Contact melting with two sites

Pure solids A and B touch along a plane at a constant temperature above their eutectic temperature. A liquid layer of width w grows between them from w = 0. Answer each question before reading on.

Premises

The solids dissolve nothing of each other. All atoms occupy the same volume in solid and liquid, so melting drives no flow, and the liquid is at rest. Its interdiffusion coefficient D is constant. Local equilibrium fixes the B fraction of the liquid at c₁ on the A face and c₂ on the B face, with 0 < c₁ < c₂ < 1. Write Δ = c₂ − c₁.

Represent the liquid by two sites, one at each face, joined by one diffusive link of length w. The link carries B toward the A face with a flux, in volume per area and time,

j = DΔ/w,

and an equal flux of A the other way.

Predict: which solid melts faster?

Let a and b be the melted thicknesses of A and B. Turning a slice da of pure A into liquid takes a volume c₁ da of B per unit area. A slice db of pure B takes (1 − c₂) db of A. Hence

c₁ da/dt = j, (1 − c₂) db/dt = j.

So a/b = (1 − c₂)/c₁: the solid that needs less of its partner melts faster.

Predict: how does w grow with time?

Since w = a + b, adding the two speeds gives

dw/dt = DΔK/w, with K = 1/c₁ + 1/(1 − c₂).

Multiply by 2w and integrate:

w² = 2D(c₂ − c₁)[1/c₁ + 1/(1 − c₂)]t.

This holds while both solids remain. Doubling the width takes four times as long.

Predict: would a continuous liquid change the result?

Measure x from the original contact toward B. Quasi-steady diffusion means ∂²c/∂x² = 0 for the B fraction c. The profile is then linear, and D ∂c/∂x = DΔ/w at both faces. The two sites therefore reproduce the general quasi-steady law exactly.

Numbers

Model Au (A) against Si (B) at 380 °C by assuming the premises above, with assumed values c₁ = 0.18, c₂ = 0.20 and D = 10⁻⁹ m²/s. The results belong to this model. Here K = 6.81, and after 1 ms the width is 522 nm, made from 426 nm of Au and 95.8 nm of Si.

Predict: when is a Au film of thickness L = 1000 nm used up?

Setting a = L gives b = Lc₁/(1 − c₂) = 225 nm and w = 1225 nm. The time is w²/(2DΔK) = 5.51 ms.

Predict: what survives without the quasi-steady premise?

The full equation ∂c/∂t = D ∂²c/∂x² is solved by

c = c₁ + Δ[erf(x/(2√(Dt))) + erf λ]/(erf λ + erf μ),

with faces at x = −a = −2λ√(Dt) and x = b = 2μ√(Dt). The two face balances, each with its local j = D ∂c/∂x, become

c₁λ exp(λ²) = (1 − c₂)μ exp(μ²) = Δ/[√π (erf λ + erf μ)].

Thus w² = 4(λ + μ)²Dt is still proportional to t. As Δ → 0 at fixed c₁, both λ and μ vanish. The exponentials tend to 1 and erf λ ≈ 2λ/√π, likewise for μ. This gives (λ + μ)² → ΔK/2 to leading order, which is the two-site law.

For the assumed compositions, λ = 0.209 and μ = 0.0490. The width after 1 ms is then 516 nm, which is 1.2 percent below the two-site value.

Does the two-site law stay this close when Δ is larger? The plot shows both widths after 1 ms as c₂ varies, with c₁ = 0.18 and D = 10⁻⁹ m²/s held fixed. The curves merge as c₂ approaches c₁, and as Δ grows the two-site law overestimates the width more and more.

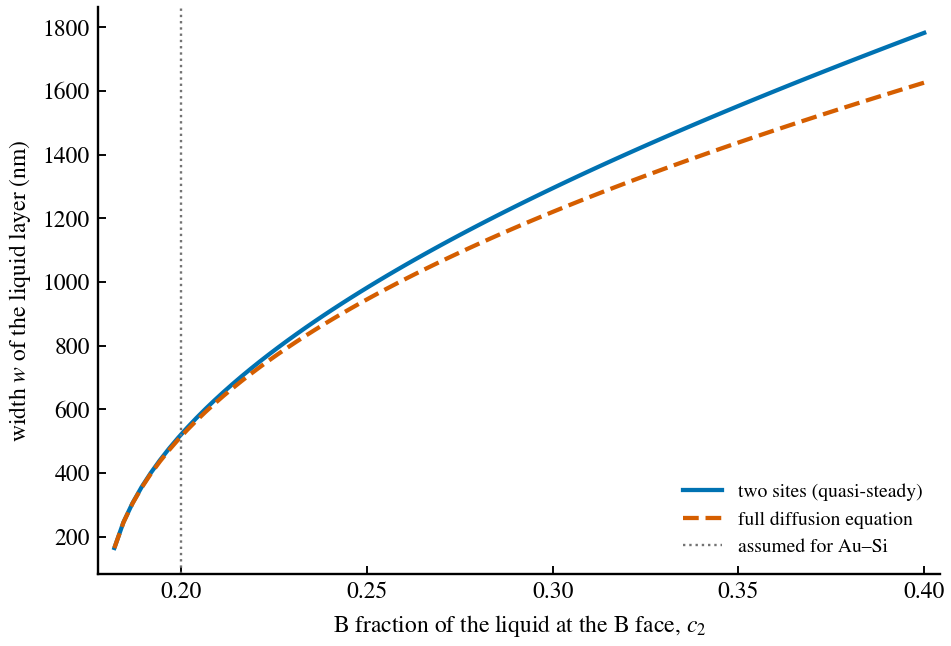

